## Missing area and the steady temperature field

A step of heating power brings a chip stack towards a steady state, and its thermal impedance $Z(t)$ rises towards the thermal resistance $R$. The missing area

$$\mathcal A=\int_0^\infty [R-Z(t)]\,dt$$

is fixed by the steady temperature field and the heat capacity per volume, provided the sensor averages with the heating profile. If $\theta(\mathbf x)$ is the steady rise per watt and $C(\mathbf x)=\rho c$ the heat capacity per volume, then

$$\boxed{\;\int_0^\infty [R-Z(t)]\,dt=\int_\Omega C\,\theta^2\,dV=\sum_i R_i\tau_i\;}$$

where $R_i$ and $\tau_i$ are the resistances and time constants of the Foster expansion $Z(t)=\sum_i R_i(1-e^{-t/\tau_i})$.

### Premises and conventions

1. The stack $\Omega$ is connected and consists of finitely many bounded solid pieces with regular (Lipschitz) boundaries. In each piece the conductivity $k(\mathbf x)$ and the capacity $C(\mathbf x)$ are smooth, bounded, and bounded below by positive constants. They depend neither on time nor on temperature.
2. $T(\mathbf x,t)$ is the temperature rise above a coolant of constant, uniform temperature. It vanishes at $t=0$, when a constant power $P$ is switched on.
3. The power density is $Pq(\mathbf x)$, where $q$ is square-integrable and $\int_\Omega q\,dV=1$.
4. On the outer surface $\Gamma$, with outward normal $\mathbf n$, $-k\,\partial_nT=gT$. The heat transfer coefficient $g\ge0$ is bounded and time-independent, and is positive on some part of $\Gamma$ with nonzero area. Insulated parts have $g=0$.
5. Pieces meet at interfaces $\Sigma$ with an area-specific resistance $r$, bounded and bounded below by a positive constant. An interface stores no heat. The flux density from side $a$ to side $b$ is continuous and equals $(T_a-T_b)/r$.
6. The sensor reads the average of $T$ with weight $q$, so that
$$Z(t)=\frac1P\int_\Omega q\,T(\mathbf x,t)\,dV,\qquad R=\int_\Omega q\,\theta\,dV .$$

### The symmetric form of the heat equation

Inside each piece,

$$C\,\partial_tT=\nabla\!\cdot(k\nabla T)+Pq .$$

Multiply by a test function $v$, which may jump across interfaces, and integrate by parts piece by piece. The volume terms are $-\int k\nabla T\cdot\nabla v\,dV+P\int qv\,dV$. The outer surface adds $\int_\Gamma v\,k\,\partial_nT\,da=-\int_\Gamma gTv\,da$.

At an interface, let $j=(T_a-T_b)/r$ be the flux density from $a$ to $b$. The boundary term of piece $a$ is $-v_aj$, since heat leaves it. That of piece $b$ is $+v_bj$, since its outward normal is reversed. Together they give $-(T_a-T_b)(v_a-v_b)/r$. With $[v]=v_a-v_b$, define

$$a(w,v)=\int_\Omega k\nabla w\cdot\nabla v\,dV+\int_\Gamma g\,wv\,da+\int_\Sigma\frac{[w][v]}{r}\,da .$$

The heat equation with all its boundary and interface conditions becomes

$$\int_\Omega C\,\partial_tT\,v\,dV=P\int_\Omega qv\,dV-a(T,v)\qquad\text{for every }v. \tag{1}$$

The form is symmetric, $a(w,v)=a(v,w)$, and $a(v,v)\ge0$. If $a(v,v)=0$, then $v$ is constant in each piece, has no jumps, and vanishes where $g>0$. Because the stack is connected, $v=0$ everywhere.

By Rellich's theorem, functions with square-integrable gradients on the pieces embed compactly in the square-integrable functions. The ratio $a(v,v)/\int Cv^2dV$ therefore attains a minimum $\lambda_1$, and the preceding argument shows $\lambda_1>0$. Hence

$$a(v,v)\ge\lambda_1\int_\Omega Cv^2\,dV. \tag{2}$$

This bound also gives, by the Lax–Milgram theorem, a unique steady field per watt:

$$a(\theta,v)=\int_\Omega qv\,dV\qquad\text{for every }v. \tag{3}$$

### From the transient to the squared steady field

Let $u=\theta-T/P$ be the part of the steady field that is still missing at time $t$. Dividing (1) by $P$ and subtracting it from (3) gives

$$\int_\Omega C\,\partial_tu\,v\,dV=-a(u,v),\qquad u(\mathbf x,0)=\theta(\mathbf x). \tag{4}$$

The missing impedance is $R-Z(t)=\int_\Omega q\,u\,dV$. Now choose $v=u$ in (3), use the symmetry of $a$, and choose $v=\theta$ in (4):

$$R-Z(t)=a(\theta,u)=a(u,\theta)=-\int_\Omega C\theta\,\partial_tu\,dV=-\frac{d}{dt}\int_\Omega C\theta u\,dV .$$

The last step uses that $C$ and $\theta$ do not depend on time. Integration from $0$ to $t$, with $u(\mathbf x,0)=\theta$, yields

$$\int_0^t[R-Z(t')]\,dt'=\int_\Omega C\theta^2\,dV-\int_\Omega C\theta\,u(\mathbf x,t)\,dV. \tag{5}$$

It remains to show that the last term vanishes at late times. With $v=u$ in (4) and the bound (2),

$$\frac12\frac{d}{dt}\int_\Omega Cu^2\,dV=-a(u,u)\le-\lambda_1\int_\Omega Cu^2\,dV .$$

Consequently $\int Cu^2dV\le e^{-2\lambda_1t}\int C\theta^2dV$. The Cauchy–Schwarz inequality then gives

$$\left|\int_\Omega C\theta\,u\,dV\right|\le e^{-\lambda_1t}\int_\Omega C\theta^2\,dV. \tag{6}$$

Letting $t\to\infty$ in (5) proves the first equality of the sum rule.

### The Foster sum

The symmetry of $a$, the bound (2) and the compact embedding provide a complete set of eigenfunctions $\varphi_i$ with

$$a(\varphi_i,v)=\lambda_i\int_\Omega C\varphi_iv\,dV,\qquad \int_\Omega C\varphi_i\varphi_j\,dV=\delta_{ij},\qquad 0<\lambda_1\le\lambda_2\le\dots$$

Expand the steady field as $\theta=\sum_ic_i\varphi_i$, with $c_i=\int C\theta\varphi_i\,dV$. Equation (4) makes each coefficient of $u$ decay separately, so

$$u(\mathbf x,t)=\sum_ic_i\,e^{-\lambda_it}\varphi_i(\mathbf x).$$

Equation (3) with $v=\varphi_i$ connects the heating profile with the same coefficients:

$$q_i\equiv\int_\Omega q\varphi_i\,dV=a(\theta,\varphi_i)=\lambda_ic_i. \tag{7}$$

Therefore

$$R-Z(t)=\sum_iq_ic_i\,e^{-\lambda_it}=\sum_i\lambda_ic_i^2\,e^{-\lambda_it}.$$

At $t=0$ this gives $R=\sum_i\lambda_ic_i^2$. The impedance thus has the Foster form, with

$$\tau_i=\frac1{\lambda_i},\qquad R_i=\lambda_ic_i^2=\frac{q_i^2}{\lambda_i}\ge0,\qquad R_i\tau_i=c_i^2 .$$

All terms are nonnegative, so the time integral may be taken term by term. Parseval's relation in the $C$-weighted inner product completes the proof:

$$\int_0^\infty[R-Z(t)]\,dt=\sum_iR_i\tau_i=\sum_ic_i^2=\int_\Omega C\theta^2\,dV .$$

Two consequences follow. First, $\mathcal A/R=\sum R_i\tau_i/\sum R_i$ is the resistance-weighted mean time constant, and it cannot exceed $\tau_1$. Second, the area that remains after a record ends at time $t$ is

$$\int_t^\infty[R-Z(t')]\,dt'=\sum_iR_i\tau_i\,e^{-t/\tau_i}\le\mathcal A\,e^{-t/\tau_1}. \tag{8}$$

### Role of the sensor weight

Suppose the sensor averages with another square-integrable weight $w$, where $\int w\,dV=1$. Let $\psi$ be the steady field per watt for heating with profile $w$, so that $a(\psi,v)=\int wv\,dV$. Repeating the step before (5) gives

$$\int_\Omega wu\,dV=a(\psi,u)=a(u,\psi)=-\frac{d}{dt}\int_\Omega C\psi u\,dV .$$

The missing area of this sensor is therefore $\int C\psi\theta\,dV$. Setting $w=q$ gives $\psi=\theta$, and the square appears. This is where the matching of sensor and heating profile enters.

### Closed form for a two-tier stack

Consider two silicon tiers of footprint $S$ with equal, uniform $k$ and $C$. The upper tier has thickness $L_1$, the lower $L_2$. The bond between them has area-specific resistance $r_b$, and the lower face is connected to the coolant through $r_s=1/g$. The upper face and the sides are insulated. Power is released uniformly throughout the upper tier, so $q=1/(SL_1)$ there and zero below. The sensor reads the volume average of the upper tier.

Let $\zeta$ be the depth below the upper face divided by $L_1$, and $\eta$ the depth below the bond divided by $L_1$. Define

$$\ell=\frac{L_2}{L_1},\qquad b=\frac{kr_b}{L_1},\qquad s=\frac{kr_s}{L_1},\qquad B=s+\ell+b .$$

In the lower tier the full watt flows downwards. In the upper tier the downward heat flow grows in proportion to $\zeta$. Integrating the temperature gradient upwards from the coolant gives

$$\theta_{\rm low}=\frac{L_1}{kS}\,(s+\ell-\eta),\qquad
\theta_{\rm up}=\frac{L_1}{kS}\left(B+\frac{1-\zeta^2}{2}\right).$$

The average over the upper tier is

$$R=\frac{L_1}{kS}\left(B+\frac13\right).$$

For the area, the volume element is $SL_1\,d\zeta$ or $SL_1\,d\eta$. The two integrals are

$$\int_0^1\!\left(B+\frac{1-\zeta^2}{2}\right)^{\!2}d\zeta=B^2+\frac{2B}{3}+\frac2{15},\qquad
\int_0^\ell(s+\ell-\eta)^2d\eta=s^2\ell+s\ell^2+\frac{\ell^3}{3}.$$

Hence

$$\mathcal A=\frac{CL_1^3}{k^2S}\left[B^2+\frac{2B}{3}+\frac2{15}+s^2\ell+s\ell^2+\frac{\ell^3}{3}\right]. \tag{9}$$

### Foster terms of the same stack

The Foster terms provide a separate route to $\mathcal A$. Eigenfunctions that vary across the footprint have $q_i=0$, because with insulated sides their lateral factors are orthogonal to the constant and integrate to zero against the uniform heating. The remaining ones depend on depth alone. Write $\lambda=kx^2/(CL_1^2)$. Insulation at the upper face gives, up to a factor, $\varphi=\cos x\zeta$ in the upper tier. Continuity of flux and the temperature jump at the bond give, in the lower tier,

$$\varphi=\alpha\cos x\eta-\sin x\,\sin x\eta,\qquad \alpha=\cos x-bx\sin x .$$

The coolant condition at $\eta=\ell$ selects the positive roots $x_i$ of

$$\alpha\cos x\ell-\sin x\sin x\ell-sx\,(\alpha\sin x\ell+\sin x\cos x\ell)=0. \tag{10}$$

With the scaled norm

$$N_i=\int_0^1\cos^2(x_i\zeta)\,d\zeta+\int_0^\ell(\alpha_i\cos x_i\eta-\sin x_i\sin x_i\eta)^2\,d\eta ,$$

the normalized overlap obeys $q_i^2=\sin^2x_i/(x_i^2\,CSL_1N_i)$. The relations $R_i=q_i^2/\lambda_i$ and $\tau_i=1/\lambda_i$ then give

$$\tau_i=\frac{CL_1^2}{kx_i^2},\qquad R_i=\frac{L_1}{kS}\,\frac{\sin^2x_i}{x_i^4N_i}. \tag{11}$$

### Numerical illustration

Take $L_1=$ 0.1 mm, $L_2=$ 0.3 mm and $S=$ 100 mm². The conductivity of silicon is 130 W/(m K), a compiled value (Ioffe Institute; temperature not stated). The model assumes a heat capacity per volume of 1.6 × 10⁶ J/(m³ K), a bond resistance $r_b=$ 5 mm² K/W and a coolant-side resistance $r_s=$ 10 mm² K/W.

The scaled parameters are $\ell=$ 3, $b=$ 6.50 and $s=$ 13. The steady field gives

- $R=$ 0.176 K/W,
- $\mathcal A=$ 1.093 K ms/W from (9),
- $\mathcal A/R=$ 6.22 ms.

The upper tier contributes 45.2 percent of the area and the lower tier 54.8 percent.

Three roots of (10), inserted in (11), give the following Foster terms.

| $i$ | $x_i$ | $\tau_i$ (ms) | $R_i$ (K/W) | $R_i\tau_i$ (K ms/W) |
|---|---|---|---|---|
| 1 | 0.130 | 7.31 | 0.147 | 1.07 |
| 2 | 0.423 | 0.689 | 0.0287 | 0.0198 |
| 3 | 1.12 | 0.0983 | 6.47 × 10⁻⁵ | 6.36 × 10⁻⁶ |

The last column adds up to 1.093 K ms/W, which agrees with the integral of the squared steady field to the figures printed.

The thermal impedance $Z(t)$, summed from the three Foster terms in the table, is plotted against time for the model stack with $r_b=$ 5 mm² K/W, $r_s=$ 10 mm² K/W and the other values given above. It rises towards the horizontal line at $R$, and the area between curve and line, continued to late times, is $\mathcal A$. The rectangle below $R$ and to the left of the vertical line at $\mathcal A/R=$ 6.22 ms has the same area.

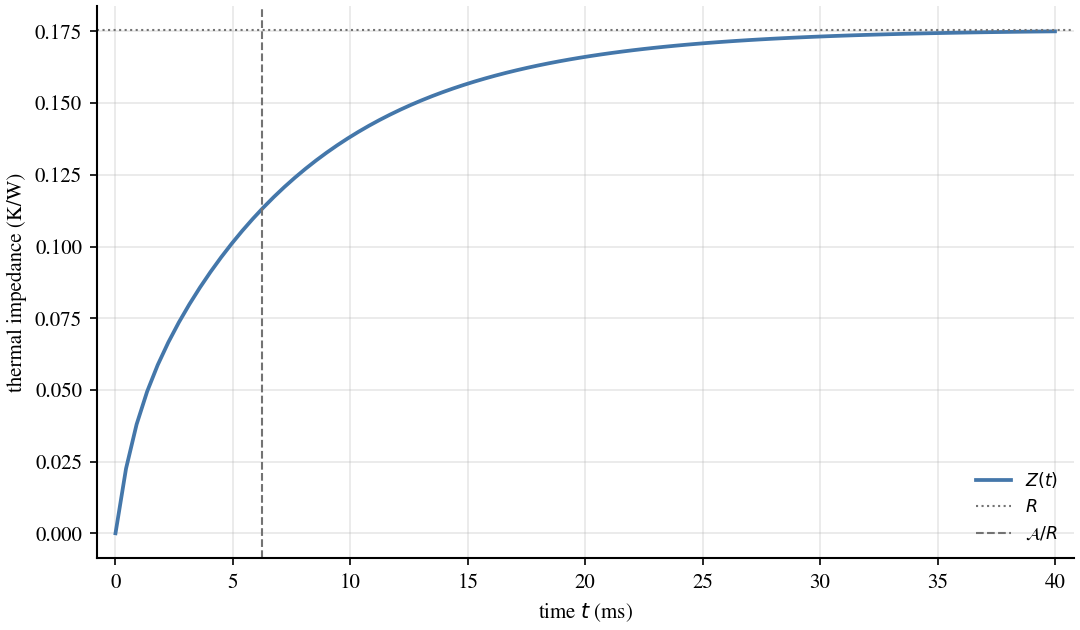

If the record ends at 20 ms, these three terms place 6.36 percent of the missing area beyond its end. The bound in (8) is 6.47 percent. For this model stack, the complete missing area is $\mathcal A=$ 1.09 K ms/W.